Spin susceptibility, g factor and Wilson ratio of a two-dimensional Fermi liquid

Problem. A silicon MOSFET is modelled as an electron gas of zero thickness and areal density n, with an isotropic parabolic band, equally filled valleys and no spin–orbit coupling. Find the spin susceptibility χ, the effective g factor g* and the Wilson ratio R_W. Derive their limits and crossovers, and evaluate them for r_s = 2 to 8 from tilted-field readings.

Data and conventions. The assumed model parameters are the valley degeneracy g_v = 2, band mass m = 0.2 m_e, band g factor g = 2 and oxide permittivity 4. The silicon permittivity is 11.7 (compiled value, Ioffe Institute, 300 K), taken as independent of temperature. The Coulomb interaction contains the mean of the two permittivities, ε = 7.85.

Units are SI. With M the spin moment per area, χ = μ₀ ∂M/∂B at B → 0, and T = 0 unless an argument is shown. The heat capacity per area is γT as T → 0. The index σ = +1 labels moments along the field, and p = (n₊ − n₋)/n is the polarisation. For quasiparticle mass m*, the density of states of all spins and valleys is N = N(0) = g_v m*/(πħ²), and E_F = k_B T_F = n/N. The Landau parameter F = F₀ᵃ is normalised so that the spin-dependent interaction energy per area is F(np)²/(2N).

1. Which dimensionless variables occur?

The Coulomb problem has the length a = 4πε₀εħ²/(me²) = 2.08 nm and the energy ħ²/(ma²). In these units the zero-field Hamiltonian has no free parameter, and the density enters through

r_s = 1/(a√(πn)).

At fixed g_v, therefore, m*/m and F are functions of r_s alone. Temperature and an in-plane field add t = T/T_F and gμ_B B/E_F.

Both χ/(μ₀μ_B²) and γ/k_B² have the dimension of N. Hence χ is a length, and the quotient of these two combinations is a pure number.

2. Derive χ, g* and R_W.

Let the field lie in the plane, so that it couples to spin alone. At fixed n the spin-symmetric interaction shifts all levels equally and drops out. Polarising the Fermi discs costs the kinetic energy (np)²/(2N), so the energy per area changes by

δE = (1 + F)(np)²/(2N) − gμ_B Bnp/2.

The unpolarised state is stable for F > −1, which is assumed throughout. The minimum lies at np = Ngμ_B B/[2(1 + F)], and M = gμ_B np/2 gives

χ = μ₀(gμ_B/2)² N/(1 + F),  χ/χ₀ = (m*/m)/(1 + F).  (1)

The free-gas value is independent of density: χ₀ = (g/2)² g_v (m/m_e) μ₀e²/(4πm_e) = 1.13 × 10⁻¹⁵ metres.

Differentiating the Zeeman and interaction energies with respect to n₊ and n₋ gives the quasiparticle spin splitting

Δ = gμ_B B − 2FE_F p.  (2)

At the minimum this becomes Δ = g*μ_B B, with

g* = g/(1 + F).

The Sommerfeld expansion gives γ = π²k_B²N/3. In χ/γ the factor N cancels, and with it the explicit dependence on m*:

R_W = [4π²k_B²/(3μ₀g²μ_B²)] χ/γ = 1/(1 + F) = g*/g.  (3)

3. Give the limits in F and m*.

For |F| ≪ 1, R_W = 1 − F + F² + …, so negative F enhances the response. For F ≫ 1, R_W = 1/F − 1/F² + …, and χ is set by the interaction strength F/N. The crossover is at F = 1, where the interaction and kinetic costs are equal.

On the negative side, R_W reaches 2 at F = −1/2. As F → −1 at fixed m*, the quantities χ, g* and R_W have a simple pole. As m* → ∞ at fixed F, χ and γ diverge together while R_W stays fixed. The Wilson ratio thus distinguishes these two causes of a large χ.

4. Give the limits in temperature and field.

For this part, define the model by holding m* and F constant at all T and p. Let ζ_σ be the chemical potential measured from the bottom of spin band σ, so that ζ₊ − ζ₋ = Δ. Integrating the Fermi function gives

n(1 + σp)/2 = (Nk_B T/2) ln[1 + exp(ζ_σ/(k_B T))].

Solving for ζ_σ and inserting in (2) yields the equation of state

B/B_p = p + (R_W t/2) ln{[1 − exp(−(1 + p)/t)]/[1 − exp(−(1 − p)/t)]},  (4)

where B_p = 2E_F/(g*μ_B) and R_W keeps its value (3).

Zero temperature. For p < 1 the logarithmic term vanishes as t → 0. Thus p = B/B_p up to the crossover field B_p, and p = 1 above it.

Weak field. With w = 1/[exp(1/t) − 1], expansion of (4) in p gives

B/B_p = (1 + R_W w)p + R_W w(1 + w)(1 + 2w)p³/(6t²) + …

The cubic coefficient is positive, so M initially bends below its tangent. The linear term gives

χ(T)/χ = 1/(1 + R_W w).  (5)

Low temperature. As t → 0, w ≈ exp(−1/t), so in this model χ(T)/χ ≈ 1 − R_W exp(−1/t).

High temperature. For t ≫ 1, w = t − 1/2 + O(1/t), and (5) becomes the Curie–Weiss law

χ(T) ≈ μ₀(gμ_B/2)² n/[k_B(T + Θ)],  Θ = (F + 1/2)T_F.

The leading term contains neither m* nor F. The correction Θ changes sign at F = −1/2.

Thermal crossover. The susceptibility is halved when R_W w = 1, that is, at

T_h = T_F/ln(1 + R_W).

Strong field. As B → ∞ at fixed t, the denominator inside the logarithm in (4) approaches (1 − p)/t. Therefore

1 − p ≈ t[1 − exp(−2/t)] exp[−2(B/B_p − 1)/(R_W t)].

The decay scale is R_W tB_p/2 = k_B T/(gμ_B). It contains the band g factor, because the interaction term in (2) has saturated.

5. Give the limit of small r_s.

Let exchange act within each spin and valley component. A filled Fermi disc of radius k has the Fock energy −4ħ²k/(3πma) per electron. The radii are k_F√(1 ± p), with k_F a = √(2/g_v)/r_s. To first order in the interaction, the energy per electron is

(ħ²k_F²/(4m))(1 + p²) − (2ħ²k_F/(3πma))[(1 + p)^(3/2) + (1 − p)^(3/2)].

The coefficient of p² is (ħ²k_F²/(4m))[1 − 2/(πk_F a)]. By part 2, χ is inversely proportional to this coefficient, so to first order

χ₀/χ = 1 − r_s/r_c,  r_c = π/√(2g_v) = 1.57.

The correction equals the leading term at the crossover r_s = r_c. The whole range r_s = 2 to 8 lies above r_c, so χ is taken there from the readings.

6. What does a tilted field determine?

Tilt B by θ from the normal. Assume that many Landau levels are filled in both spin bands, and keep the non-oscillating part of p. The level spacing is then ħeB cos θ/m*, and the spin splitting is g*μ_B B. With μ_B = eħ/(2m_e), opposite spins of adjacent levels coincide at

cos θ_c = y = g*m*/(2m_e).

Equation (1) and the definition of B_p give

χ/χ₀ = g*m*/(gm) = 2m_e cos θ_c/(gm),  B_p = hn/(g_v e cos θ_c).

The angle thus fixes χ and B_p, whereas g*, F and R_W require m* as well.

For y ≪ 1, θ_c = π/2 − y − y³/6 − … in radians. For y → 1, θ_c = √(2(1 − y)) [1 + (1 − y)/12 + …]. This coincidence reaches the normal at χ/χ₀ = 5 and has no solution for larger χ.

7. Evaluate the model.

The angles below are made-up readings and the mass ratios are assumed, so the results belong to the model.

r_s | 2 | 4 | 6 | 8
θ_c (degrees), reading | 72 | 64 | 53 | 35
m*/m, assumed | 1.2 | 1.5 | 1.9 | 2.4
n (cm⁻²) | 1.84 × 10¹² | 4.61 × 10¹¹ | 2.05 × 10¹¹ | 1.15 × 10¹¹
χ/χ₀ | 1.55 | 2.19 | 3.01 | 4.10
g* | 2.58 | 2.92 | 3.17 | 3.41
R_W | 1.29 | 1.46 | 1.58 | 1.71
F | −0.223 | −0.316 | −0.369 | −0.414
T_F (K) | 107 | 21.4 | 7.49 | 3.34
T_h (K) | 129 | 23.7 | 7.89 | 3.35
B_p (T) | 123 | 21.8 | 7.04 | 2.91

Across the range χ/χ₀ grows by a factor 2.65. This is the product of 2 from the mass and 1.33 from R_W, so the mass supplies the larger share. All four values of F lie between −1/2 and 0, which gives 1 < R_W < 2 and Θ > 0.

The crossover scales obey T_F ∝ 1/(r_s² m*/m) and B_p ∝ 1/(r_s² χ/χ₀). From r_s = 2 to 8 they fall by factors of 32 and 42.4, respectively.

Inserting the tabulated values in (5), with m* and F held constant at each density, gives the plotted χ(T)/χ₀. Each curve leaves its zero-temperature plateau, is halved at T_h, which falls from 129 K at r_s = 2 to 3.35 K at r_s = 8, and approaches the Curie–Weiss law, drawn for r_s = 8. The order of the curves reverses on heating: the most dilute gas has the largest χ at low T but the smallest at high T, where the leading term is proportional to n/T.

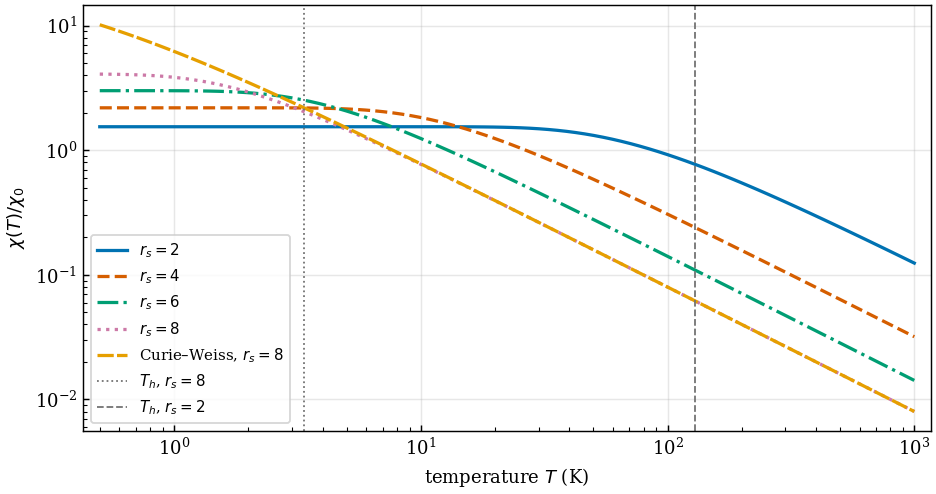

